Dear colleague,

I model an amorphous oxide network with two kinds of constraint: those that fix bond lengths and those that fix bond angles. If every length is fixed but just a fraction $f$ of the independent angular conditions is, the mean coordination $r$ at which constraints balance degrees of freedom is

$$r_c(f)=\frac{6(1+f)}{1+4f}.$$

I derive this below and then apply it to a model of amorphous InGaZnO$_4$ with mean coordination 32/7.

## Premises and conventions

1. The network has $N$ atoms in three dimensions, in a periodic cell of fixed shape, and $N$ is taken to infinity at the end. Atom $i$ has $r_i$ bonds to distinct neighbours. The mean coordination is $r=\frac1N\sum_i r_i$.
2. Each atom has $r_i\ge 2$. If $r_i=2$, the two bonds are not collinear. If $r_i\ge 3$, the bond directions span three-dimensional space.
3. Every bond length is fixed to first order in the atomic displacements.
4. Each angular condition is either active, meaning fixed to first order, or absent. There are no intermediate stiffnesses.
5. The full set of constraints has the largest rank its size permits, to leading order in $N$.

Premise 5 is the mean-field part of the argument. I use it to interpret the threshold; the count itself does not need it.

## From constraints to a balance

Let $\mathbf u_i$ be a small displacement of atom $i$. The displacements together have $3N$ components. Every constraint, whether on a length or on an angle, is a linear equation in these components once it is expanded to first order. Stack the $N_c$ equations into a matrix with $N_c$ rows and $3N$ columns, and call its rank $\rho$.

Two numbers follow from the rank. The displacements that violate no constraint form a space of dimension

$$F=3N-\rho .$$

These are the floppy modes, with the three uniform translations included. The independent linear relations among the rows number

$$S=N_c-\rho .$$

Each such relation marks one redundant constraint. Subtracting the two equations removes the unknown rank:

$$F-S=3N-N_c .$$

Write $n_c=N_c/N$ for the number of constraints per atom. Then

$$\frac{F}{N}-\frac{S}{N}=3-n_c .$$

I call the network isostatic when $n_c=3$, because floppy modes and redundant constraints are then equally numerous. Since neither $F$ nor $S$ can be negative, two bounds hold without premise 5:

$$\frac FN\ge 3-n_c,\qquad \frac SN\ge n_c-3 .$$

With premise 5, $\rho/N=\min(3,n_c)$ in the limit of large $N$, and the bounds become equalities wherever their right-hand sides are positive:

$$\frac FN=\max(0,\,3-n_c),\qquad \frac SN=\max(0,\,n_c-3).$$

The isostatic point is then also the rigidity threshold: the density of floppy modes falls to zero there. The three translations contribute $3/N$ per atom, which vanishes in the limit. What remains is to find $n_c$ as a function of $r$ and $f$.

## Stretching constraints

Atom $i$ takes part in $r_i$ bonds, and each bond joins two atoms. The sum of all $r_i$ therefore counts every bond twice, so the number of bonds is $\frac12\sum_i r_i=Nr/2$. Each bond gives one length condition. The stretching contribution is

$$n_s=\frac r2 .$$

## Bending constraints at one atom

An atom with $r_i$ bonds has $r_i(r_i-1)/2$ bond pairs and as many angles. These angles need not all be independent, so the number needed is the rank of the angular conditions.

Drop the site index for the moment and let the atom have $r$ bonds with unit vectors $\mathbf n_a$, where $a=1,\dots,r$. A small change of a unit vector is perpendicular to it, $\mathbf n_a\cdot\delta\mathbf n_a=0$, and so has two free components. The neighbours are distinct atoms that can move separately, so the $r$ changes $\delta\mathbf n_a$ can be chosen independently of one another and of the bond lengths. The directions have $2r$ degrees of freedom in all.

The angle between bonds $a$ and $b$ obeys $\cos\theta_{ab}=\mathbf n_a\cdot\mathbf n_b$. Keeping this cosine fixed to first order requires

$$\mathbf n_a\cdot\delta\mathbf n_b+\mathbf n_b\cdot\delta\mathbf n_a=0 .$$

For an angle strictly between $0$ and $\pi$ this is the same as $\delta\theta_{ab}=0$, because $\delta\cos\theta_{ab}=-\sin\theta_{ab}\,\delta\theta_{ab}$ and the sine is not zero.

**Two bonds.** There is one angle. Its condition is not empty when the bonds are not collinear: turning one bond within their common plane changes the angle. The rank is $1=2\cdot2-3$.

**Three or more bonds.** I look for all changes that satisfy the conditions for every pair. By premise 2, three of the unit vectors are linearly independent; number them 1, 2 and 3. A linear map is fixed by its action on a basis, so there is one $3\times3$ matrix $A$ with

$$\delta\mathbf n_a=A\mathbf n_a,\qquad a=1,2,3 .$$

The pair conditions, together with $\mathbf n_a\cdot\delta\mathbf n_a=0$, then read

$$\mathbf n_a^{T}(A+A^{T})\mathbf n_b=0,\qquad a,b=1,2,3 .$$

A matrix whose elements vanish between all pairs of basis vectors is zero. Hence $A^T=-A$. An antisymmetric $3\times3$ matrix acts as a cross product, $A\mathbf v=\boldsymbol\omega\times\mathbf v$, so the first three bonds turn together as a rigid body.

Any further bond $k$ must follow. Its conditions with the first three bonds give

$$\mathbf n_a\cdot\delta\mathbf n_k=-\mathbf n_k\cdot A\mathbf n_a=\mathbf n_a\cdot A\mathbf n_k,\qquad a=1,2,3,$$

where the last step uses the antisymmetry of $A$. A vector is determined by its scalar products with a basis, so $\delta\mathbf n_k=A\mathbf n_k$.

The changes that keep all angles are therefore the rigid rotations. They have three parameters, the components of $\boldsymbol\omega$, and different $\boldsymbol\omega$ give different changes because no nonzero vector is parallel to three independent directions. The solution space has dimension 3 out of $2r$, and the rank of the angular conditions is

$$2r-3 .$$

### Two coordination shells worked out

**Tetrahedral, four bonds.** There are six angles. The four unit vectors add to zero, so the first-order change of $|\sum_a\mathbf n_a|^2$ vanishes for any $\delta\mathbf n_a$. Expanding the square shows that this change is twice the sum of the six cosine changes. The six conditions thus obey one linear relation. The general result says that there is no second one, since the rank is $2\cdot4-3=5$.

**Octahedral, six bonds.** Take the bonds along $\pm\hat x,\pm\hat y,\pm\hat z$. A collinear pair gives an empty condition, because both changes are perpendicular to the common axis. Twelve right angles remain, four in each coordinate plane. In the $xy$ plane, let $p_\pm$ be the $y$ component of the change of the bond along $\pm\hat x$, and $q_\pm$ the $x$ component of the change of the bond along $\pm\hat y$. The changes of the four cosines are

$$q_++p_+,\qquad q_--p_+,\qquad -q_++p_-,\qquad -q_--p_- .$$

Their sum is zero, while the first three are independent. Each plane supplies three independent conditions, and the planes share no variables. The total is $9=2\cdot6-3$.

This second case also shows how to read $f$. All four coefficients in the relation are nonzero, so any one of the four angles in a plane can be released while the other three still fix it. Releasing one right angle in each plane leaves the rank at 9. The fraction $f$ therefore has to refer to independent conditions, not to the number of angles that carry a restoring force.

## Partly active angles

Restore the site index. Let $b_i$ be the rank of the active angular conditions at atom $i$. It lies between $0$, when all angles at the atom are free, and $2r_i-3$, when all are fixed. From each atom I enter $b_i$ independent conditions in the constraint matrix. A locally redundant condition would raise $N_c$ and $S$ by one each and leave $F$ unchanged, so leaving it out loses no information about the floppy modes.

Define the active fraction of the whole network by

$$f=\frac{\sum_i b_i}{\sum_i(2r_i-3)} .$$

The denominator is linear in $r_i$ and equals $N(2r-3)$. The bending contribution per atom is then

$$n_b=\frac1N\sum_i b_i=f\,(2r-3).$$

No assumption about the spread of coordinations has entered: the mean $r$ suffices because both $r_i/2$ and $2r_i-3$ are linear in $r_i$.

If the active fraction differs between kinds of site, let kind $s$ make up a share $x_s$ of the atoms, with mean coordination $r_s$ and active fraction $f_s$, defined as above but with the sums over that kind. The definition becomes

$$f=\frac{\sum_s x_s f_s(2r_s-3)}{2r-3}.$$

So $f$ is an average weighted by the number of available angular conditions. A site with high coordination counts for more than its share of the atoms.

## The threshold

Adding the two contributions gives

$$n_c=\frac r2+f(2r-3).$$

Setting $n_c=3$ and collecting the terms in $r$,

$$r\left(\frac12+2f\right)=3+3f .$$

The bracket is positive for $f\ge0$, so division is allowed. Multiplying numerator and denominator by 2 gives

$$\boxed{\,r_c(f)=\frac{6(1+f)}{1+4f}\,},\qquad 0\le f\le1 .$$

When every angular condition is active, $f=1$ and $r_c=12/5$. When all angles are free, $f=0$ and $r_c=6$.

The same condition has a compact form. Since $r/2=\frac14(2r-3)+\frac34$, the count is $n_c=\frac34+(2r-3)(\frac14+f)$, and $n_c=3$ becomes

$$(2r_c-3)(1+4f)=9 .$$

The product is constant, so a larger $f$ means a smaller $r_c$. The slope is

$$\frac{dr_c}{df}=-\frac{18}{(1+4f)^2}.$$

It equals $-18$ at $f=0$ and $-18/25$ at $f=1$. A given small change of $f$ thus moves the threshold 25 times as far near the free-angle end as near the fully directional end.

## Reading the result for a given network

Suppose you know $r$ but not $f$. Solving $n_c=3$ for $f$ instead gives the critical active fraction

$$f_c(r)=\frac{6-r}{2(2r-3)} .$$

It lies between 0 and 1 when $12/5\le r\le6$. Within this range the coordination alone does not decide whether the network is floppy; the angular forces do. For $2\le r<12/5$ the formula gives $f_c>1$, so the constraints are too few at any possible $f$. For $r>6$ it gives $f_c<0$, and the length conditions alone exceed the degrees of freedom.

The distance from balance can be written in two ways, both obtained by subtracting 3 from $n_c$ and factoring:

$$n_c-3=\frac{1+4f}{2}\,(r-r_c)=(2r-3)(f-f_c).$$

A positive value is a surplus of constraints per atom, and by the bound above it is the least possible density of redundant ones. A negative value gives, with its sign reversed, the least possible density of floppy modes.

The first form has a direct meaning. Break bonds while keeping the active fraction $f$ of the network unchanged and premise 2 satisfied. Each broken bond removes one length condition. It also lowers the coordination of each of its two end atoms by one, which lowers $\sum_i(2r_i-3)$ by 4 and, at fixed $f$, the number of active angular conditions by $4f$ on average. The total loss per bond is $1+4f$. If instead the active fractions $f_M$ of the metal sites and $f_O$ of the oxygen sites are each kept unchanged, a metal–oxygen bond has one end of each kind, and breaking it removes

$$1+2f_M+2f_O$$

constraints on average.

One caution applies to such site-dependent fractions. Breaking bonds at fixed $f_M$ and $f_O$ can change the weights in the average $f$, and $r_c$ can then shift along the way. I therefore find the end point from the full count below.

No electronic energy appears in the premises. The result therefore classifies the mechanical balance of the network and assigns no energy to a subgap state.

## Illustration: a model of amorphous InGaZnO$_4$

I take a network in which all bonds are metal–oxygen bonds. The site coordinations are assumed and reproduce the mean of 32/7. The bending column follows from $2r_i-3$ per atom.

| Site | Atoms per formula unit | Assumed coordination | Available bending constraints per formula unit |
|---|---|---|---|
| In | 1 | 6 | 9 |
| Ga | 1 | 5 | 7 |
| Zn | 1 | 5 | 7 |
| O | 4 | 4 | 20 |

The metal atoms have 16 bond ends per formula unit and the oxygen atoms have 16, as they must if every bond joins a metal to an oxygen. The number of bonds is thus 16, and the mean coordination is twice this number divided by 7 atoms, which is 32/7.

**Balance without angles.** Seven atoms have 21 degrees of freedom. The bond lengths fix 16 of them and leave 5 to be fixed by angles. The available angular conditions number 43. The critical active fraction is therefore

$$f_c=\frac{5}{43},$$

or 0.116, in agreement with $f_c(32/7)$ from the formula above.

**Where the angular forces sit.** With separate fractions for metal and oxygen sites, the balance per formula unit is

$$23f_M+20f_O=5 .$$

If the angles at the metals are free, one quarter of the oxygen-centred conditions suffices. If the angles at oxygen are free, 5/23 of the metal-centred ones suffice.

**One choice of forces.** Assume $f_M$ = 0.1 and $f_O$ = 0.3. The steps are:

1. The active angular conditions number 8.30 per formula unit, so the weighted fraction is $f$ = 0.193.
2. The threshold formula gives $r_c$ = 4.04. The network's mean coordination, 4.57, is higher, so the model is on the overconstrained side.
3. The surplus is 3.30 constraints per formula unit, or 0.471 per atom. At least this many constraints are redundant.
4. At fixed $f_M$ and $f_O$, each broken metal–oxygen bond removes 1.80 constraints on average. Balance is then reached after breaking 1.83 bonds per formula unit, averaged over the network and with premise 2 still satisfied.
5. The mean coordination is then 4.05. It differs from the value in step 2 because the weights in $f$ have changed, and it satisfies $r=r_c(f)$ with the new $f$ = 0.192.

For these assumed forces, the model with mean coordination 32/7 is rigid under premise 5. With all angles free, the same network would have $3-16/7=5/7$ floppy modes per atom.

The threshold curve $r_c(f)$ falls steeply at small $f$ and flattens towards $f=1$; networks above it have a surplus of constraints, and those below it have too few. The horizontal line holds the mean coordination at 32/7 and meets the curve at $f_c$ = 0.116. The marked point, for $f_M$ = 0.1 and $f_O$ = 0.3, lies to the right of this crossing, on the overconstrained side.

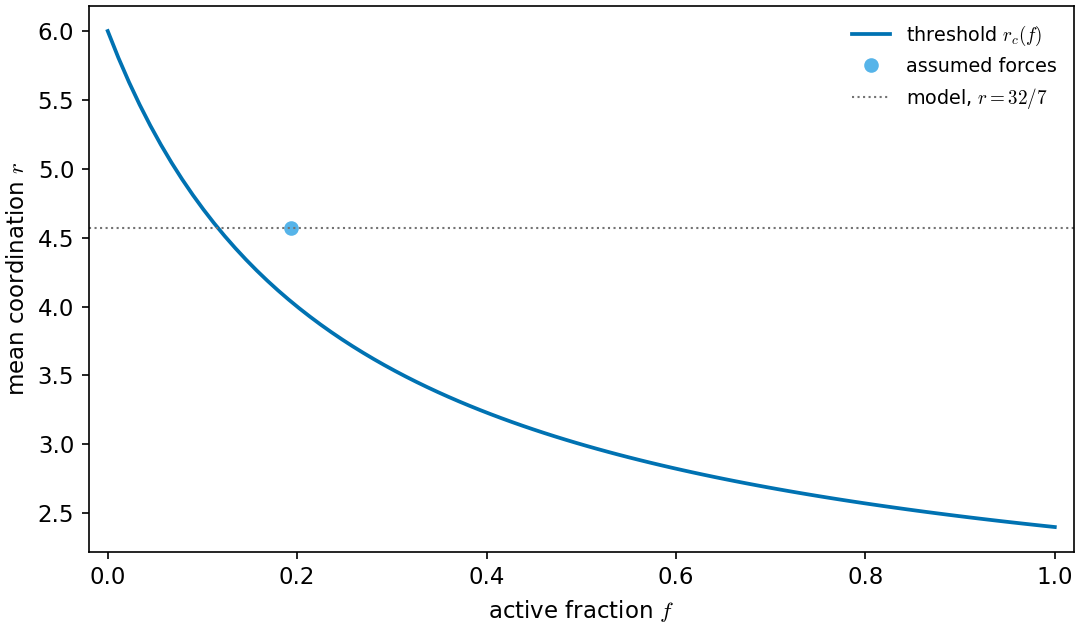

